# The magnetisation plateau of a hybridised Kondo lattice

A Kondo lattice has one localised f electron per site, coupled by exchange to a conduction band. In its hybridised state the f electrons and the $n_c$ conduction electrons per site fill common bands separated by a gap. At zero temperature a magnetic field can fill the lower band of one spin completely. The total spin per site then stays at

$$S_z=\frac{1-n_c}{2}$$

over a range of fields. This text derives that value, the two fields that bound the plateau, and the closing of the gap at $n_c=1$.

## 1. Premises and conventions

1. The exchange coupling is treated in mean field. It is represented by a real hybridisation $V>0$, equal for all wavevectors and both spins, and by an effective f level $\varepsilon_f$.
2. The total number of electrons per site is $1+n_c$, with $0<n_c\le 1$. The level $\varepsilon_f$ is set so that the average f occupation on the plateau is one.
3. The conduction energies $\varepsilon$ fill the interval $-D\le\varepsilon\le D$ with constant density $1/(2D)$ per site and spin.
4. $S_z$ is conserved, and conduction and f electrons have the same factor $g>0$.
5. $V$ and $\varepsilon_f$ do not depend on the field $B\ge 0$ (rigid bands). The temperature is zero.

"Up" denotes the spin whose magnetic moment points along the field, and $S_z$ is counted in units of $\hbar$ along that spin direction. The numbers $n_\uparrow$ and $n_\downarrow$ count conduction and f electrons together, per site. The Zeeman energy per site is $-bS_z$ with

$$b=g\mu_B B ,$$

and the magnetisation per site is $M=g\mu_B S_z$.

## 2. Bands without a field

For each wavevector and spin, the Hamiltonian in the basis (conduction, f) is

$$H=\begin{pmatrix}\varepsilon & V\\ V&\varepsilon_f\end{pmatrix}.$$

Its eigenvalues solve $(E-\varepsilon)(E-\varepsilon_f)=V^2$:

$$E_\pm(\varepsilon)=\frac{\varepsilon+\varepsilon_f\pm R(\varepsilon)}{2},\qquad R(\varepsilon)=2\sqrt{\left(\frac{\varepsilon-\varepsilon_f}{2}\right)^2+V^2}.$$

Differentiation gives

$$\frac{dE_\pm}{d\varepsilon}=\frac12\left(1\pm\frac{\varepsilon-\varepsilon_f}{R(\varepsilon)}\right)>0,$$

because $R>|\varepsilon-\varepsilon_f|$. Both bands therefore rise with $\varepsilon$. The top of the lower band is $E_-(D)$ and the bottom of the upper band is $E_+(-D)$. Their distance is the indirect gap

$$\Delta=E_+(-D)-E_-(D)=\frac{R(D)+R(-D)}{2}-D .$$

It is positive, since $R(D)+R(-D)>|D-\varepsilon_f|+|D+\varepsilon_f|\ge 2D$.

Each band holds one state per site and spin. A full lower band of one spin thus contributes exactly one electron per site.

## 3. What the field does to the bands

For a moment, let the two orbitals have factors $g_c$ and $g_f$. The Zeeman matrix of a given spin is proportional to $G=\mathrm{diag}(g_c,g_f)$, and

$$[H,G]=V(g_f-g_c)\begin{pmatrix}0&1\\-1&0\end{pmatrix}.$$

For $g_c=g_f=g$ the commutator vanishes. The field then leaves the eigenvectors unchanged and shifts the bands rigidly:

$$E_{\pm,\uparrow}=E_\pm-\frac b2,\qquad E_{\pm,\downarrow}=E_\pm+\frac b2 .$$

## 4. The plateau value

Consider the state in which the lower up band is full and the upper up band is empty. Then $n_\uparrow=1$. The total number of electrons requires

$$n_\downarrow=(1+n_c)-1=n_c ,$$

and therefore

$$S_z=\frac{n_\uparrow-n_\downarrow}{2}=\frac{1-n_c}{2}.$$

This step uses the number of states in a band and the number of electrons. It uses neither the band shape nor the size of $V$. What remains is to find the fields at which this state is the ground state.

## 5. The field range of the plateau

The $n_c$ down electrons fill the lower down band from $\varepsilon=-D$ up to $\varepsilon_*$. With the constant density,

$$\frac{\varepsilon_*+D}{2D}=n_c\quad\Rightarrow\quad \varepsilon_*=(2n_c-1)D .$$

A filling of independent levels is a ground state if no occupied level lies above an empty one. Within one spin this holds, because the bands are filled from the bottom and $\Delta>0$. Two comparisons between the spins remain.

**Up to down.** For $n_c<1$, the highest occupied up level must not exceed the lowest empty down level:

$$E_-(D)-\frac b2\le E_-(\varepsilon_*)+\frac b2\quad\Rightarrow\quad b\ge b_1=E_-(D)-E_-(\varepsilon_*).$$

**Down to up.** The highest occupied down level must not exceed the lowest empty up level:

$$E_-(\varepsilon_*)+\frac b2\le E_+(-D)-\frac b2\quad\Rightarrow\quad b\le b_2=E_+(-D)-E_-(\varepsilon_*).$$

For $n_c=1$ the lower down band is full, and the lowest empty down level is $E_+(-D)+b/2$. The first comparison then holds for every $b\ge0$. This agrees with the formula, which gives $b_1=0$ at $\varepsilon_*=D$.

Subtracting the two limits removes $\varepsilon_*$:

$$b_2-b_1=E_+(-D)-E_-(D)=\Delta .$$

The plateau spans a field interval $\Delta/(g\mu_B)$, with $\Delta$ evaluated at the plateau values of $V$ and $\varepsilon_f$.

Outside this interval $S_z$ leaves the plateau value. Each successive transfer of an electron between the spins takes it from a lower level to a higher one than the transfer before, so the energy is convex in $S_z$. The first transfer therefore decides the direction:

- For $b<b_1$, a transfer from up to down lowers the energy, and $S_z$ is smaller than on the plateau.
- For $b>b_2$, a transfer from down to up lowers the energy, and $S_z$ is larger.

For $n_c<1$, the up Fermi surface shrinks to the band top at $b_1$ and disappears. This change in the topology of the Fermi surface is a Lifshitz transition. The down electrons still have a partly filled band, so the plateau state is a metal whose Fermi surface belongs to one spin. At $b_2$ a new up Fermi surface appears at the bottom of the upper band.

## 6. Consistency of the mean field on the plateau

Between $b_1$ and $b_2$ neither the eigenvectors nor the occupations change. The averages $\langle f^\dagger f\rangle$ and $\langle c^\dagger f\rangle$ are therefore independent of $B$. Mean-field conditions that fix $V$ and $\varepsilon_f$ through these averages, once met at one field of the plateau, are met by the same $V$ and $\varepsilon_f$ at all its fields.

A level $\varepsilon_f$ with f occupation one exists for each $n_c$. The plateau occupation $n_f$ varies continuously with $\varepsilon_f$. It tends to $1+n_c$ for $\varepsilon_f\to-\infty$ and to zero for $\varepsilon_f\to+\infty$, so it passes through one.

## 7. The Kondo insulator, $n_c=1$

At $n_c=1$ both lower bands are full and both upper bands are empty. The plateau has $S_z=0$, hence $M=0$, and it begins at $B=0$. The state is an insulator.

**The f level.** By the Hellmann–Feynman theorem, the f weight of a lower-band state is

$$\frac{\partial E_-}{\partial\varepsilon_f}=\frac12\left(1+\frac{\varepsilon-\varepsilon_f}{R(\varepsilon)}\right).$$

Summing over the band and both spins gives

$$n_f=2\int_{-D}^{D}\frac{d\varepsilon}{2D}\,\frac{\partial E_-}{\partial\varepsilon_f}=1+\frac{R(D)-R(-D)}{2D}.$$

The condition $n_f=1$ requires $R(D)=R(-D)$, which means $\varepsilon_f=0$. The indirect gap becomes

$$\Delta=2\sqrt{(D/2)^2+V^2}-D .$$

**Closing of the gap.** The lowest empty level belongs to the up spin and the highest occupied level to the down spin. Their distance is

$$\left[E_+(-D)-\frac b2\right]-\left[E_-(D)+\frac b2\right]=\Delta-g\mu_B B .$$

It reaches zero at

$$B_c=\frac{\Delta}{g\mu_B}.$$

**Above the closing field.** Keep $V$ fixed and let $x$ electrons per site move from down to up. Then $n_\uparrow=1+x$ and $n_\downarrow=1-x$, so $S_z=x$. The upper up band is filled to $\varepsilon_u=-D+2Dx$, and the lower down band is filled to $D-2Dx=-\varepsilon_u$. Equal energies at the two filling edges require

$$E_+(\varepsilon_u)-\frac b2=E_-(-\varepsilon_u)+\frac b2 .$$

For $\varepsilon_f=0$ the bands obey $E_-(-\varepsilon)=-E_+(\varepsilon)$, so $E_+(\varepsilon_u)=b/2\equiv y$. The eigenvalue equation $(y-\varepsilon_u)\,y=V^2$ then gives $\varepsilon_u=y-V^2/y$, and

$$S_z=\frac{\varepsilon_u+D}{2D}=\frac{1}{2D}\left(D+y-\frac{V^2}{y}\right),\qquad \frac{\Delta}{2}\le y\le E_+(D).$$

At the lower limit $y=\Delta/2$ this vanishes, because $\Delta/2$ is the positive root of $y^2+Dy-V^2=0$. The magnetisation thus leaves the plateau continuously.

The level $\varepsilon_f=0$ remains valid. An added up state at $\varepsilon$ has f weight $\frac12(1-\varepsilon/R)$, and the removed down state at $-\varepsilon$ has the same weight. The f occupation stays one.

## 8. Numerical illustration: a field-driven insulator–metal transition

Take a model Kondo insulator with $n_c=1$. The assumed parameters are $D=$ 500 meV, $V=$ 38 meV and $g=$ 2. The results belong to this model and not to a particular compound.

The indirect gap is

$$\Delta=2\sqrt{(D/2)^2+V^2}-D=5.74\ \text{meV},$$

and it closes at

$$B_c=\frac{\Delta}{g\mu_B}=49.6\ \text{T}.$$

Three given fields show the two sides of the transition. Below $B_c$ the remaining gap is $\Delta-g\mu_B B$ and $S_z=0$. Above $B_c$ the spin follows from the last formula of Section 7, with $y=g\mu_B B/2$.

| Field (T) | State | Remaining gap (meV) | $S_z$ per site | $M$ per site ($\mu_B$) |
|---|---|---|---|---|
| 40 | insulator | 1.11 | 0 | 0 |
| 50 | metal | closed | 0.00396 | 0.00793 |
| 60 | metal | closed | 0.0877 | 0.175 |

The first field lies on the $M=0$ plateau. At the other two fields the up and down bands overlap, and the model is a metal with a finite magnetisation.

How does the magnetisation leave the plateau when the gap closes? The plot shows $M$ per site against $B$ for $n_c=1$, with $D=$ 500 meV, $V=$ 38 meV and $g=$ 2 held fixed. The magnetisation is zero up to $B_c=$ 49.6 T, where the curve has a kink, and then rises continuously.

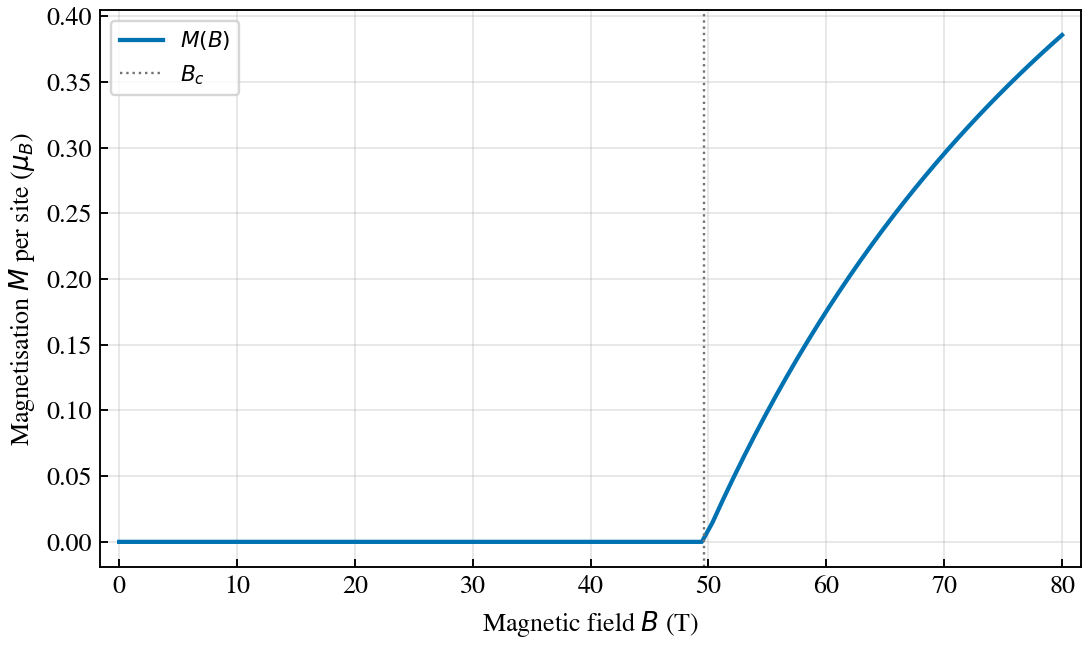

